\section*{Appendix: Uptake of a reactive vapour by a resist at finite binding rate}

A vapour that diffuses into a resist and binds there at a finite rate is not taken up as $\sqrt{t}$ from the first instant. The attempt below assumes that it is, and its result is wrong. The same premises without that assumption give a closed uptake law that passes from linear to square-root growth.

\subsection*{Model and conventions}

The model stands for diethylzinc infiltrating alumina-primed poly(methyl methacrylate), PMMA. The resist fills the half-space $x\ge 0$, does not swell and is held at constant temperature. Priming is represented by a uniform initial number density $S_0$ of immobile sites, each of which binds one precursor molecule irreversibly. Mobile precursor has number density $C(x,t)$ and a constant diffusivity $D$, and the density of vacant sites is $S(x,t)$. Binding proceeds at the rate $kCS$ per unit volume, so that $k$ has the dimension of volume per time. The balances are
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2}-kCS,
\qquad
\frac{\partial S}{\partial t}=-kCS .
\label{eq:full}
\end{equation}
One continuous exposure starts at $t=0$, with $S=S_0$ and no precursor in the resist. For $t>0$ the density just inside the surface is held at $C(0,t)=C_s$, while $C$ and its gradient vanish as $x\to\infty$.

We take $C_s\ll S_0$ and drop the storage of mobile precursor, that is, the term $\partial C/\partial t$. The equations to be solved are then
\begin{equation}
D\frac{\partial^2 C}{\partial x^2}=kCS=-\frac{\partial S}{\partial t}.
\label{eq:reduced}
\end{equation}
The uptake $M$ is the number of bound molecules per unit area. Integration of Eq.~\eqref{eq:reduced} over depth shows that it grows at the rate of the inward surface flux $J$:
\begin{equation}
M(t)=\int_0^\infty (S_0-S)\,dx,
\qquad
\frac{dM}{dt}=J=-D\left.\frac{\partial C}{\partial x}\right|_{x=0}.
\label{eq:balance}
\end{equation}
The parameters define a time, a length and a reduced exposure,
\begin{equation}
\tau=\frac{1}{kC_s},\qquad
\lambda=\sqrt{\frac{D}{kS_0}},\qquad
\theta=\frac{t}{\tau}.
\label{eq:scales}
\end{equation}

\subsection*{The wrong attempt}

The attempt argues that, since the precursor arrives by diffusion, a saturated layer grows as the square root of time from $t=0$. With a constant $a$ to be determined, it sets
\begin{equation}
\ell(t)=a\sqrt{t},\qquad
S=\begin{cases}0,& x<\ell,\\ S_0,& x>\ell,\end{cases}
\qquad\text{for all } t>0
\quad\text{(wrong).}
\label{eq:slip}
\end{equation}
Inside the layer no vacant sites remain, so the curvature of $C$ vanishes. The density falls linearly from $C_s$ at the surface to zero at the front, and the flux is $J=DC_s/\ell$. The uptake is $M=S_0\ell$, and Eq.~\eqref{eq:balance} becomes
\begin{equation}
\frac{S_0a}{2\sqrt{t}}=\frac{DC_s}{a\sqrt{t}} .
\label{eq:match}
\end{equation}
The time cancels, leaving $a^2=2DC_s/S_0$. The attempt therefore ends with
\begin{equation}
M_{\mathrm w}(t)=\sqrt{2DS_0C_s\,t}
\qquad\text{(wrong at finite } k\text{).}
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

Equation~\eqref{eq:wrong} does not contain $k$. It predicts the same bound amount however slowly the precursor reacts, even in the limit $k\to0$. Its rate also diverges as $t\to0$, whereas Eq.~\eqref{eq:reduced} places a finite ceiling on the rate.

To find the ceiling, note that $C\ge0$ and $0\le S\le S_0$. By Eq.~\eqref{eq:reduced} the profile of $C$ is convex, and since it vanishes at depth, $\partial C/\partial x\le0$. Multiplying that equation by $-\partial C/\partial x$ and integrating over depth gives
\begin{equation}
\frac{J^2}{2D}
=-\int_0^\infty kSC\,\frac{\partial C}{\partial x}\,dx
\le kS_0\int_0^{C_s}C\,dC
=\frac{kS_0C_s^2}{2}.
\label{eq:energy}
\end{equation}
Hence
\begin{equation}
J\le J_0\equiv C_s\sqrt{DkS_0}=\frac{S_0\lambda}{\tau},
\qquad
M(t)\le J_0t .
\label{eq:ceiling}
\end{equation}
The flux $J_0$ is that into a resist with all its sites vacant, for which $C=C_se^{-x/\lambda}$. Compared with this ceiling, the attempt gives
\begin{equation}
\frac{M_{\mathrm w}}{J_0t}=\sqrt{\frac{2\tau}{t}} .
\label{eq:symptom}
\end{equation}
For every $t<2\tau$ it thus binds more precursor than the resist could bind if its sites were never used up. It contradicts the equations it was meant to solve.

\subsection*{The faulty line}

The fault lies in Eq.~\eqref{eq:slip}; the later steps follow from it. The cancellation of $t$ in Eq.~\eqref{eq:match} shows that the assumed layer conserves molecules, but the rate law was never imposed. At the surface, where $C=C_s$, the rate law integrates to
\begin{equation}
S(0,t)=S_0e^{-t/\tau}.
\label{eq:surface}
\end{equation}
The surface sites fill on the time scale $\tau$, while Eq.~\eqref{eq:slip} has them full at once. Moreover, the assumed profiles have $S=0$ behind the front and $C=0$ ahead of it. The product $kCS$ vanishes on both sides, so all binding would have to occur in a plane of zero thickness, which a finite $k$ cannot supply.

The appeal to diffusive scaling fails for the same reason. Stretching depths by a factor $b$ and times by $b^2$ carries a solution of Eq.~\eqref{eq:reduced} into a solution with rate constant $k/b^2$, so that
\begin{equation}
M(b^2t;\,k/b^2)=b\,M(t;\,k).
\label{eq:scaling}
\end{equation}
Square-root growth would require this relation with the same $k$ on both sides. The attempt has in effect replaced $k$ by infinity, which the rescaling leaves unchanged.

\subsection*{The mended derivation}

No shape is now assumed for either profile. Define the local dose
\begin{equation}
u(x,t)=\int_0^t C(x,t')\,dt',\qquad u(0,t)=C_st .
\label{eq:dose}
\end{equation}
At each depth the rate law integrates to $S=S_0e^{-ku}$. Integrating Eq.~\eqref{eq:reduced} over time from $0$ to $t$ gives
\begin{equation}
D\frac{\partial^2u}{\partial x^2}=S_0-S=S_0\left(1-e^{-ku}\right).
\label{eq:ode}
\end{equation}
This is an ordinary differential equation in $x$, which time enters through the boundary value. Multiply it by $\partial u/\partial x$ and integrate from $x$ to infinity, where $u$ and its gradient vanish:
\begin{equation}
\frac{D}{2}\left(\frac{\partial u}{\partial x}\right)^2
=S_0\left[u-\frac{1-e^{-ku}}{k}\right].
\label{eq:first}
\end{equation}
The right side of Eq.~\eqref{eq:ode} is the bound density, so its integral over depth gives $M=-D\,\partial u/\partial x$ at $x=0$. The dose decreases with depth, which selects the negative root for the gradient in Eq.~\eqref{eq:first}. With $u=C_st$ at the surface,
\begin{equation}
\boxed{\,M(t)=\sqrt{2DS_0\left[C_st-\frac{1-e^{-kC_st}}{k}\right]}\,}
\label{eq:law}
\end{equation}
In the scales of Eq.~\eqref{eq:scales} this reads
\begin{equation}
M=S_0\lambda\,m(\theta),\qquad
m(\theta)=\sqrt{2\left(\theta-1+e^{-\theta}\right)},
\label{eq:scaled}
\end{equation}
while the wrong law is $M_{\mathrm w}=S_0\lambda\sqrt{2\theta}$.

For short exposures, expansion of the exponential gives $m^2=\theta^2-\theta^3/3+\dots$, and therefore
\begin{equation}
M=J_0t\left(1-\frac{t}{6\tau}+\dots\right),\qquad t\ll\tau .
\label{eq:early}
\end{equation}
The uptake starts linearly, at the ceiling rate of Eq.~\eqref{eq:ceiling}, and it vanishes as $k\to0$. Both symptoms are removed. For long exposures it is convenient to square Eq.~\eqref{eq:law}:
\begin{equation}
M^2=2DS_0C_s\left(t-\tau+\tau e^{-t/\tau}\right).
\label{eq:late}
\end{equation}
As a function of $t$, $M^2$ approaches a straight line of slope $2DS_0C_s$ that meets the time axis at $\tau$. The slope fixes the product $DS_0C_s$, and the intercept fixes $kC_s$. Equation~\eqref{eq:wrong} is recovered as the limit $k\to\infty$ at fixed $t>0$. The linear and square-root laws cross at $t=2\tau$, where the uptake is a fraction 0.753 of their common value.

How does the uptake pass from the linear law to the square-root law? The figure shows the reduced uptake $m(\theta)$ of Eq.~\eqref{eq:scaled} on logarithmic axes, together with the ceiling $\theta$ and the wrong law $\sqrt{2\theta}$; in these scales no parameter remains. The mended curve stays below both lines, following the ceiling for $t\ll\tau$ and approaching the wrong law only for $t\gg\tau$, while the wrong law lies above the ceiling for all $t<2\tau$.

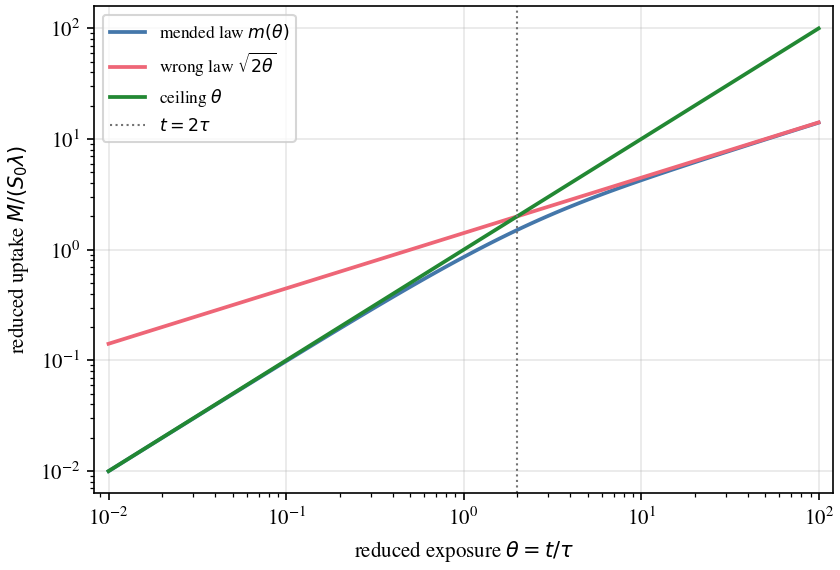

To follow the change of exponent, introduce
\begin{equation}
g(\theta)=\theta-2+(\theta+2)e^{-\theta},\qquad
g'(\theta)=1-(1+\theta)e^{-\theta}.
\label{eq:g}
\end{equation}
Since $e^\theta>1+\theta$ and $g(0)=0$, both $g'$ and $g$ are positive for $\theta>0$. The local growth exponent is
\begin{equation}
n=\frac{d\ln M}{d\ln t}
=\frac{\theta\left(1-e^{-\theta}\right)}{m^2}
=1-\frac{g}{m^2}=\frac12+\frac{g'}{m^2}.
\label{eq:exponent}
\end{equation}
It tends to $1$ as $\theta\to0$ and to $1/2$ as $\theta\to\infty$, and at every finite exposure it lies strictly between these values.

\subsection*{The error in general form}

The ratio of the wrong uptake to the mended one depends on $\theta$ alone:
\begin{equation}
\rho=\frac{M_{\mathrm w}}{M}
=\left[1-\frac{1-e^{-\theta}}{\theta}\right]^{-1/2}.
\label{eq:ratio}
\end{equation}
The fraction in the bracket equals $\int_0^1e^{-\theta s}\,ds$, which falls from $1$ to $0$ as $\theta$ grows. The attempt therefore overestimates the uptake at all times, by a factor that decreases steadily, behaving as $\sqrt{2/\theta}$ for small $\theta$ and as $1+1/(2\theta)$ for large $\theta$. Equations~\eqref{eq:ceiling} and \eqref{eq:symptom} give $\rho^2\ge2/\theta$, and direct substitution gives $1+2/\theta-\rho^2=2g/(\theta m^2)>0$. Together,
\begin{equation}
\max\left(1,\frac{2}{\theta}\right)\le\rho^2<1+\frac{2}{\theta}.
\label{eq:bounds}
\end{equation}

If an uptake that obeys Eq.~\eqref{eq:law} is interpreted through Eq.~\eqref{eq:wrong}, with $S_0$ and $C_s$ known, the inferred diffusivity is
\begin{equation}
D_{\mathrm{app}}=\frac{M^2}{2S_0C_st}=\frac{D}{\rho^2}.
\label{eq:dapp}
\end{equation}
It is too small, and it rises with exposure time although $D$ is constant.

For a target uptake $M_*$ the wrong law prescribes the time $t_{\mathrm w}=M_*^2/(2DS_0C_s)$. By Eq.~\eqref{eq:late} the required time $t_*$ satisfies $t_*-t_{\mathrm w}=\tau(1-e^{-t_*/\tau})$. The variable $y=(t_*-t_{\mathrm w})/\tau-1$ lies between $-1$ and $0$ and obeys $ye^y=-e^{-1-t_{\mathrm w}/\tau}$. With $W_0$ the principal branch of the Lambert function,
\begin{equation}
t_*=t_{\mathrm w}+\tau\left[1+W_0\!\left(-e^{-1-t_{\mathrm w}/\tau}\right)\right].
\label{eq:time}
\end{equation}
The prescribed exposure is too short by an amount that approaches $\tau$ for large targets.

\subsection*{The premise on mobile storage}

Dropping storage presupposes that the mobile inventory $N=\int_0^\infty C\,dx$ is small compared with $M$, and the solution allows this ratio to be evaluated. With $w=ku$ and $\xi=x/\lambda$, Eq.~\eqref{eq:first} becomes $\partial w/\partial\xi=-m(w)$, so that
\begin{equation}
\xi=\int_w^\theta\frac{dv}{m(v)} .
\label{eq:profile}
\end{equation}
Differentiation with respect to $\theta$ at fixed $\xi$ gives $C/C_s=\partial w/\partial\theta=m(w)/m(\theta)$. Integrating over depth with $d\xi=-dw/m(w)$ yields $N=C_s\lambda\theta/m(\theta)$, and Eq.~\eqref{eq:bounds} then gives
\begin{equation}
\frac{N}{M}=\frac{C_s}{2S_0}\,\rho^2
<\frac{C_s}{2S_0}+\frac{1}{kS_0t}.
\label{eq:storage}
\end{equation}
By the lower bound in Eq.~\eqref{eq:bounds}, $N/M$ is at least as large as either term on the right. The premise therefore amounts to two conditions, $C_s\ll S_0$ and $t\gg1/(kS_0)$. Under them the linear regime occupies the window $1/(kS_0)\ll t\ll\tau$, whose ends are in the ratio $S_0/C_s$.

\subsection*{Size of the error for diethylzinc in primed PMMA}

The model system is given the assumed parameters $D=100$~nm$^2$\,s$^{-1}$, $S_0=1$~nm$^{-3}$, $C_s=0.005$~nm$^{-3}$ and $k=2$~nm$^3$\,s$^{-1}$. All results below belong to this model and are not measured properties of the materials. The scales are $\tau=100$~s, $\lambda=7.07$~nm, $J_0=0.0707$~nm$^{-2}$\,s$^{-1}$ and $1/(kS_0)=0.50$~s. The table compares Eqs.~\eqref{eq:wrong} and \eqref{eq:law} with each other and with the ceiling of Eq.~\eqref{eq:ceiling}; its last column is the storage ratio of Eq.~\eqref{eq:storage}.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$t$ (s) & $M_{\mathrm w}$ (nm$^{-2}$) & $J_0t$ (nm$^{-2}$) & $M$ (nm$^{-2}$) & $\rho$ & $n$ & $N/M$ (\%)\\
\hline
10 & 3.16 & 0.707 & 0.696 & 4.55 & 0.984 & 5.2\\
60 & 7.75 & 4.24 & 3.86 & 2.01 & 0.910 & 1.0\\
200 & 14.1 & 14.1 & 10.7 & 1.33 & 0.762 & 0.44\\
600 & 24.5 & 42.4 & 22.4 & 1.10 & 0.598 & 0.30\\
3000 & 54.8 & 212 & 53.9 & 1.02 & 0.517 & 0.26\\
\hline
\end{tabular}
\end{center}

In the first two rows the wrong uptake exceeds the ceiling. After 60~s it is about twice the mended value. The attempt then claims a saturated layer 7.75~nm thick, whereas by Eq.~\eqref{eq:surface} a fraction 0.45 of the sites is filled at the surface, and less beneath it. The overestimate falls to 10\% at $t=5.74\,\tau$ and to 1\% at $t=50.8\,\tau$.

Read through the wrong law, the uptakes at 60~s and 600~s give apparent diffusivities of 24.8 and 83.4~nm$^2$\,s$^{-1}$, against the model's 100~nm$^2$\,s$^{-1}$. For a target of 5 molecules per nm$^2$, the wrong law prescribes 25~s, an exposure that delivers 34\% of the target. The exposure required by Eq.~\eqref{eq:time} is 80.1~s, longer by a factor of 3.20.